# Clark–Evans test on a map of threading dislocations in GaN

## Problem

A map of a GaN layer records the points at which threading dislocations meet the surface. The following data are made up for the exercise.

| Quantity | Symbol | Value |
|---|---|---|
| Dislocation density | $D$ | 10⁸ cm⁻² |
| Number of sampled dislocations | $n$ | 100 |
| Mean of their nearest-neighbour distances | $\bar r$ | 0.42 µm |
| Significance level, one-sided | $\alpha$ | 0.01 |
| Active area of a device | $A$ | 2 µm² |

Work with these premises.

1. The dislocations form a statistically homogeneous pattern of points in a plane. Every dislocation is recorded, and $D$ is known without sampling error.
2. The sampled dislocations are drawn at random, without regard to their surroundings. Each distance runs to the nearest other dislocation, sampled or not, and the map extends far enough that no neighbour is hidden beyond its edge.
3. The $n$ distances are statistically independent.

The null hypothesis is a Poisson pattern: the number of dislocations in a region of area $a$ is Poisson distributed with mean $Da$, and the numbers in disjoint regions are independent. Write $\Phi$ for the standard normal distribution function and define $z_\alpha$ by $\Phi(-z_\alpha)=\alpha$. In parts (b), (d) and (f), treat the sample mean as normally distributed.

**(a)** Derive the distribution of the nearest-neighbour distance under the null hypothesis, its mean, and the standard error of the mean of $n$ distances. Evaluate the mean and the standard error.

**(b)** Form the Clark–Evans ratio $R$ of observed to expected mean distance and test for clustering at the level $\alpha$.

**(c)** Find an upper bound on the $p$-value that does not use the normal approximation. Does the decision stand?

**(d)** Suppose that the stated density is wrong and the distances are right. Up to what true density does the decision of part (b) stand?

**(e)** Assume a model in which a fraction $f$ of the dislocations occur in tight pairs and the rest are single. Singles and pairs occupy two independent Poisson patterns of sites. Both members of a pair are counted, and their separation is taken to zero. Estimate $f$ from $R$. Assuming that a device works if and only if its active area contains no dislocation, compare the yield of this model with that of the Poisson pattern.

**(f)** If the model of part (e) holds with the estimated $f$, what is the probability that a new sample of $n$ distances leads to rejection? How many distances raise this probability to 0.9?

## Solution

### (a) Nearest-neighbour distances in a Poisson pattern

Put the origin on a sampled dislocation. By Slivnyak's theorem, the other points of a Poisson pattern, given a point at the origin, again form a Poisson pattern of the same density. The nearest neighbour is farther away than $r$ when the disc of radius $r$ contains none of these other points. Their number in the disc has mean $\pi Dr^2$, so the probability of this event is the Poisson probability of a zero count:

$$S(r)=e^{-\pi Dr^2}.$$

The probability density of the distance is

$$g(r)=-\frac{dS}{dr}=2\pi Dr\,e^{-\pi Dr^2},\qquad r\ge 0 .$$

Let $\langle\cdot\rangle_0$ denote an expectation under the null hypothesis. The substitution $u=\pi Dr^2$ gives $g\,dr=e^{-u}du$, and the moments become gamma functions:

$$\langle r^k\rangle_0=\frac{1}{(\pi D)^{k/2}}\int_0^\infty u^{k/2}e^{-u}\,du=\frac{\Gamma(1+k/2)}{(\pi D)^{k/2}} .$$

With $\Gamma(3/2)=\sqrt\pi/2$ and $\Gamma(2)=1$,

$$\langle r\rangle_0=\frac{1}{2\sqrt D},\qquad \langle r^2\rangle_0=\frac{1}{\pi D}. \tag{1}$$

The variance of one distance is therefore

$$\sigma_0^2=\frac{1}{\pi D}-\frac{1}{4D}=\frac{4-\pi}{4\pi D}.$$

By premise 3 the variances of the $n$ distances add. Their sum has variance $n\sigma_0^2$, and their mean has variance $\sigma_0^2/n$. The standard error is

$$\sigma_{\bar r}=\frac{\sigma_0}{\sqrt n}=\sqrt{\frac{4-\pi}{4\pi nD}}=\frac{0.2614}{\sqrt{nD}} . \tag{2}$$

In micrometre units the density is $D=1\ \mu\mathrm{m}^{-2}$. Hence

$$\langle r\rangle_0=\frac{1}{2\sqrt{1\ \mu\mathrm{m}^{-2}}}=0.500\ \mu\mathrm{m},\qquad \sigma_0=0.261\ \mu\mathrm{m},$$

$$\sigma_{\bar r}=\frac{0.261\ \mu\mathrm{m}}{\sqrt{100}}=0.0261\ \mu\mathrm{m}.$$

**The expected mean distance is 0.500 µm, with a standard error of 0.0261 µm.**

### (b) The test

The Clark–Evans ratio is the pure number

$$R=\frac{\bar r}{\langle r\rangle_0}=2\bar r\sqrt D=\frac{0.42\ \mu\mathrm{m}}{0.500\ \mu\mathrm{m}}=0.840. \tag{3}$$

Under the null hypothesis its expectation is 1. Dividing (2) by the mean in (1) gives its standard error, from which the density cancels:

$$\sigma_R=\sqrt{\frac{4-\pi}{\pi n}}=0.0523.$$

Clustering, in the sense of this test, means that nearest neighbours lie closer together on average than in a Poisson pattern of the same density. The rejection region is therefore the lower tail. The distances are independent and identically distributed with finite variance, so by the central limit theorem the distribution of

$$z=\frac{\bar r-\langle r\rangle_0}{\sigma_{\bar r}}=\frac{R-1}{\sigma_R} \tag{4}$$

tends to the standard normal one as $n$ grows. For the data,

$$z=\frac{0.42\ \mu\mathrm{m}-0.500\ \mu\mathrm{m}}{0.0261\ \mu\mathrm{m}}=−3.06.$$

The null hypothesis is rejected when $z<-z_\alpha$, where $z_\alpha=2.326$. In terms of the mean distance and of the ratio, the critical values are

$$\bar r_c=\langle r\rangle_0-z_\alpha\sigma_{\bar r}=0.439\ \mu\mathrm{m},\qquad R_c=1-z_\alpha\sigma_R=0.878. \tag{5}$$

The observed mean lies below $\bar r_c$. The $p$-value, which is the probability under the null hypothesis of a mean no larger than the observed one, is $\Phi(z)$ = 0.0011 in the normal approximation.

**The Poisson hypothesis is rejected in favour of clustering at the level 0.01.**

### (c) A bound without the normal approximation

Introduce the dimensionless distance $x=r\sqrt{\pi D}$. Under the null hypothesis its probability density is $2xe^{-x^2}$. For $t>0$, an integration by parts followed by completion of the square gives

$$M(t)=\langle e^{-tx}\rangle_0=1-t\int_0^\infty e^{-x^2-tx}\,dx=1-\frac{\sqrt\pi}{2}\,t\,e^{t^2/4}\operatorname{erfc}\frac t2 ,$$

where $\operatorname{erfc}y=(2/\sqrt\pi)\int_y^\infty e^{-v^2}dv$.

Let $b=\bar r\sqrt{\pi D}$ be the observed mean in these units. A random sample $x_1,\dots,x_n$ has a mean no larger than $b$ when $\exp(-t\sum_i x_i)\ge e^{-ntb}$. The left side of this inequality is a positive random variable, and by independence its expectation is $M(t)^n$. Markov's inequality bounds the probability that such a variable reaches a threshold by its expectation divided by that threshold. Thus

$$p\le\left[e^{tb}M(t)\right]^n . \tag{6}$$

Every $t>0$ gives a valid bound. Choose $t=3/4$. With $b=0.7444$,

$$e^{tb}=1.7477,\qquad M(t)=0.54413,\qquad e^{tb}M(t)=0.9510.$$

Raising the last number to the power $n$ gives $p\le$ 0.0066.

**The bound is below $\alpha$, so under premises 1 to 3 the rejection stands without the normal approximation.**

### (d) Sensitivity to the density

Let the true density be $D'$. By (3) the correct ratio is $R'=R\sqrt{D'/D}$. The critical ratio in (5) depends on $n$ and $\alpha$ and does not change with the density. The rejection therefore stands as long as $R'<R_c$, that is, for

$$D'<D_{\max}=D\left(\frac{R_c}{R}\right)^2 .$$

The factor is $(R_c/R)^2=1.094$.

**The decision of part (b) stands up to a true density of 1.09 × 10⁸ cm⁻², which is 9.4 % above the stated value.**

The direction of the effect follows from (3). An underestimated density makes the expected distance too long and $R$ too small, and so imitates clustering. An overestimated density makes $R$ too large and works against rejection.

### (e) Pair model and yield

Single dislocations have density $(1-f)D$. Pairs have density $fD/2$, since each contains two dislocations. The superposition of two independent Poisson patterns is a Poisson pattern whose density is the sum of the two, so the occupied sites have density

$$D_s=(1-f)D+\frac{fD}{2}=\left(1-\frac f2\right)D .$$

A dislocation drawn at random belongs to a pair with probability $f$, and its nearest-neighbour distance is then zero. With probability $1-f$ it is single. Its nearest neighbour then lies at the nearest other site, and (1) applies with $D_s$ in place of $D$. Writing $\langle\cdot\rangle_1$ for an expectation in this model,

$$\langle r\rangle_1=\frac{1-f}{2\sqrt{D_s}},\qquad \langle r^2\rangle_1=\frac{1-f}{\pi D_s}. \tag{7}$$

The expected Clark–Evans ratio is

$$\frac{\langle r\rangle_1}{\langle r\rangle_0}=\frac{1-f}{\sqrt{1-f/2}} . \tag{8}$$

For $0<f\le1$ we have $(1-f)^2\le 1-f<1-f/2$, so the ratio is less than 1. Pairing lowers the mean distance at fixed $D$, in agreement with the choice of the lower tail in part (b).

To estimate $f$, set (8) equal to the observed $R$ and square:

$$f^2-\left(2-\frac{R^2}{2}\right)f+1-R^2=0,\qquad f=1-\frac{R^2}{4}\pm\frac R4\sqrt{R^2+8}.$$

The upper sign gives $f>1$ because $\sqrt{R^2+8}>R$, and is discarded. The lower sign gives

$$f=0.204,\qquad D_s=0.898\ \mu\mathrm{m}^{-2}.$$

Let the devices be placed independently of the dislocations. The yield is then the probability that a fixed area $A$ contains no occupied site. The mean number of dislocations per device is $DA=2$ in both patterns, while the mean number of occupied sites in the pair model is $D_sA=1.80$. The yields of the Poisson pattern and of the pair model are

$$Y_0=e^{-DA}=0.135,\qquad Y_1=e^{-D_sA}=0.166.$$

Their ratio is $Y_1/Y_0=e^{fDA/2}=1.23$. It exceeds 1 because the two members of a pair fall in the same device, so that a given number of dislocations occupies fewer independent sites.

**In the assumed pair model, 20.4 % of the dislocations are paired, and the yield is 16.6 % against 13.5 % for the Poisson pattern.** The paired fraction and the yields are results of the assumed model and failure rule.

### (f) Power and sample size

With the estimated $f$, the model mean is $\langle r\rangle_1=0.420\ \mu\mathrm{m}$, equal to the observed mean by construction. From (7), the standard deviation of one distance is

$$\sigma_1=\sqrt{\frac{1-f}{\pi D_s}-\frac{(1-f)^2}{4D_s}}=0.325\ \mu\mathrm{m}.$$

The mean of a new sample of $n$ independent distances is treated as normal, with expectation $\langle r\rangle_1$ and standard deviation $\sigma_1/\sqrt n$. The test rejects when this mean falls below $\bar r_c$, which is fixed by the null hypothesis through (5). Define the shift

$$\Delta=\langle r\rangle_0-\langle r\rangle_1=0.0800\ \mu\mathrm{m}.$$

The probability of rejection, called the power, is

$$W=\Phi\!\left(\frac{\bar r_c-\langle r\rangle_1}{\sigma_1/\sqrt n}\right)=\Phi\!\left(\frac{\sqrt n\,\Delta-z_\alpha\sigma_0}{\sigma_1}\right). \tag{9}$$

For $n=100$ the argument is 0.590, and $W=0.72$.

Define $z_W$ by $\Phi(z_W)=0.9$, so that $z_W=1.282$. Since $\Phi$ is increasing, the required power is reached when the argument in (9) is at least $z_W$. Solving for the sample size gives

$$n\ge\left(\frac{z_\alpha\sigma_0+z_W\sigma_1}{\Delta}\right)^2=\left(\frac{0.6080\ \mu\mathrm{m}+0.4168\ \mu\mathrm{m}}{0.0800\ \mu\mathrm{m}}\right)^2=164.1.$$

**In the pair model and the normal approximation, a new sample of 100 distances detects the clustering with probability 0.72. A probability of at least 0.9 requires 165 independent distances.**

Compared with the Poisson pattern, the pair model with $f=0.204$ gives a distribution of the sample mean that is broader and centred at a shorter distance; both are plotted in the normal approximation for $n=100$ and $D=1\ \mu\mathrm{m}^{-2}$. The area to the left of $\bar r_c=0.439\ \mu\mathrm{m}$ is the level $\alpha=0.01$ under the Poisson curve and the power $W=0.72$ under the pair-model curve. The observed mean lies far out in the lower tail of the Poisson curve, yet the part of the pair-model curve to the right of $\bar r_c$ shows that a new sample would miss the clustering with probability 0.28.

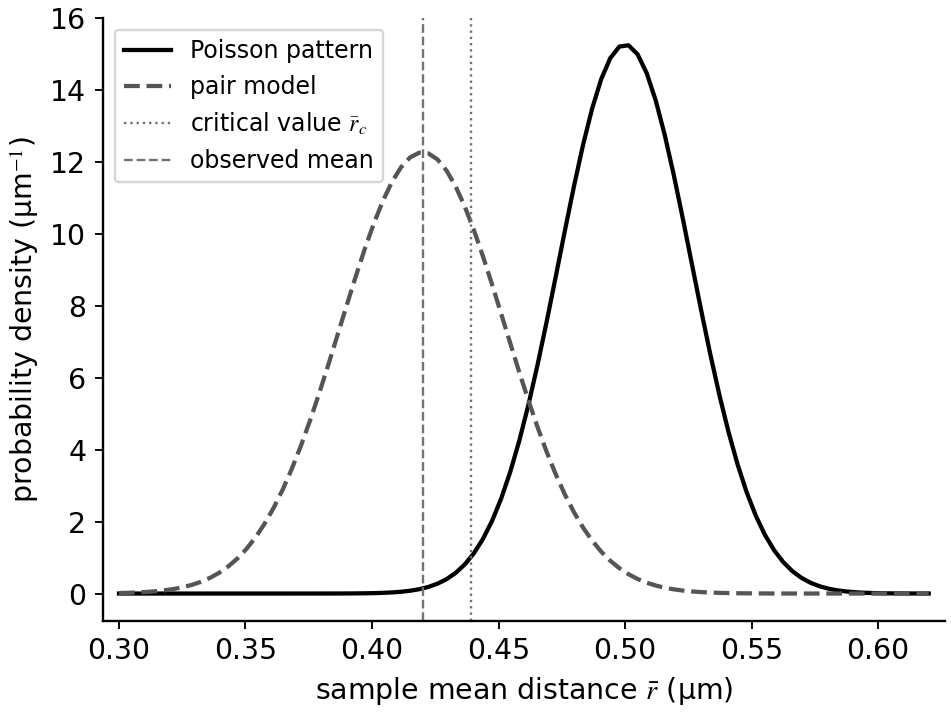

